## Maximum refraction of a ray by a parabolic plasma column

**Statement.** A column has electron density $n=n_0(1-r^2/a^2)$ for $r<a$ and $n=0$ outside. Let $\beta=n_0/n_c$ with $0<\beta<1$, where $n_c=\varepsilon_0 m_e\omega^2/e^2$ is the critical density. A ray travels in the cross-section, initially parallel to $x$, with impact parameter $p=sa$, $0\le s<1$. Its deflection $\theta$ away from the axis obeys

$$\sin\theta\le\beta,\qquad \theta_{\max}=\arcsin\frac{n_0}{n_c},$$

with equality at $p_*=a\sqrt{(1-\beta)/2}$. Negative $p$ gives the mirror image.

**Premises.** Ray optics holds, and the plasma is cold, collisionless and unmagnetised with immobile ions. The refractive index then satisfies $N^2=1-n/n_c$.

### Model: one ray, two modes

With path length $\ell$, the ray equation is $\frac{d}{d\ell}\left(N\frac{d\mathbf r}{d\ell}\right)=\nabla N$. Setting $d\sigma=d\ell/N$ turns it into

$$\frac{d^2\mathbf r}{d\sigma^2}=\tfrac12\nabla N^2=\frac{\beta}{a^2}\,\mathbf r .$$

In the scaled variables $X=x/a$, $Y=y/a$, $\tau=\sqrt\beta\,\sigma/a$, this is a pair of uncoupled modes, $X''=X$ and $Y''=Y$. The ray enters at $X=-\sqrt{1-s^2}$, $Y=s$. Since $N=1$ at the edge, it enters without a kink, so $X'=1/\sqrt\beta$ and $Y'=0$. Hence

$$X=-\sqrt{1-s^2}\cosh\tau+\frac{\sinh\tau}{\sqrt\beta},\qquad Y=s\cosh\tau .$$

### Proof

The ray leaves when $X^2+Y^2=1$ again, at

$$\tanh\tau_e=\frac{2\sqrt{\beta(1-s^2)}}{1+\beta}.$$

There $N=1$, so the unit tangent is $\sqrt\beta\,(X',Y')$. Its $x$ component, $\cosh\tau_e-\sqrt{\beta(1-s^2)}\sinh\tau_e$, is positive, so $0\le\theta<\pi/2$. Its $y$ component is

$$\sin\theta=\sqrt\beta\,s\sinh\tau_e=\frac{2\beta s\sqrt{1-s^2}}{\sqrt{(1-\beta)^2+4\beta s^2}} .$$

Squaring and completing the square gives

$$\sin^2\theta=\beta^2\left[1-\frac{(1-\beta-2s^2)^2}{(1-\beta)^2+4\beta s^2}\right].$$

The subtracted fraction is non-negative and vanishes at $s^2=(1-\beta)/2$. This proves both the bound and the worst impact parameter. ∎

### Numbers at 60 GHz

Take a model argon plasma for ionised sputtering, with assumed central density $n_0=$ 10¹³ cm$^{-3}$ and assumed radius $a=$ 10 cm. At 60 GHz the critical density is 4.47 × 10¹³ cm$^{-3}$, so $\beta=$ 0.224.

For the worst ray, $\sinh\tau_e=\sqrt{2\beta/(1-\beta)}=$ 0.760. Multiplying by $\sqrt\beta\,s_*$, with $s_*=p_*/a$, gives $\sin\theta=$ 0.224, which equals $\beta$ as the general statement requires. Two further rays lie below the bound:

| $p/a$ | $p$ (cm) | $\theta$ (degrees) | $\sin\theta/\beta$ |
|---|---|---|---|
| 0.3 | 3 | 8.92 | 0.693 |
| 0.623 | 6.23 | 12.9 | 1 |
| 0.9 | 9 | 8.77 | 0.681 |

The model's largest deflection is therefore 12.9 degrees, for a ray with impact parameter 6.23 cm.

Completing the square in the proof showed that $\sin\theta/\beta$ cannot exceed 1 and reaches it only at $p_*$. The figure plots this ratio against $p/a$ at a fixed frequency of 60 GHz, for the model's central density and two higher ones. Each curve touches the bound once, and the point of contact moves towards the axis as the density rises.

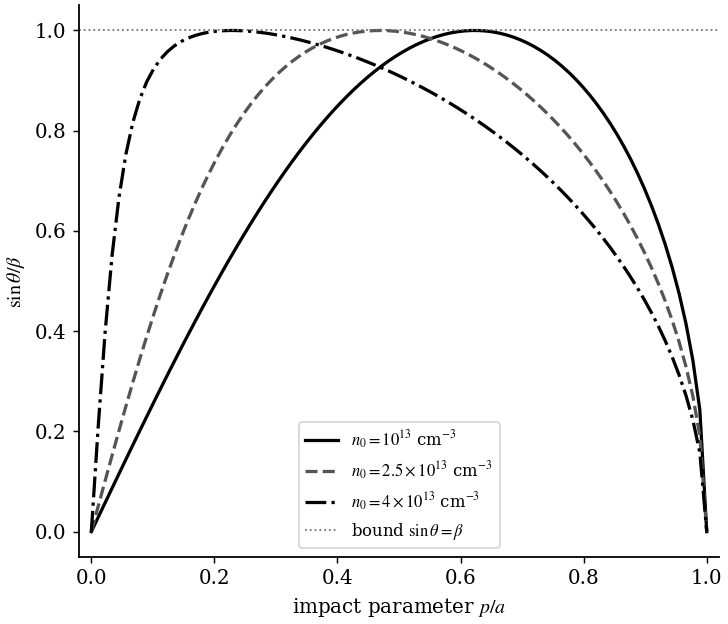

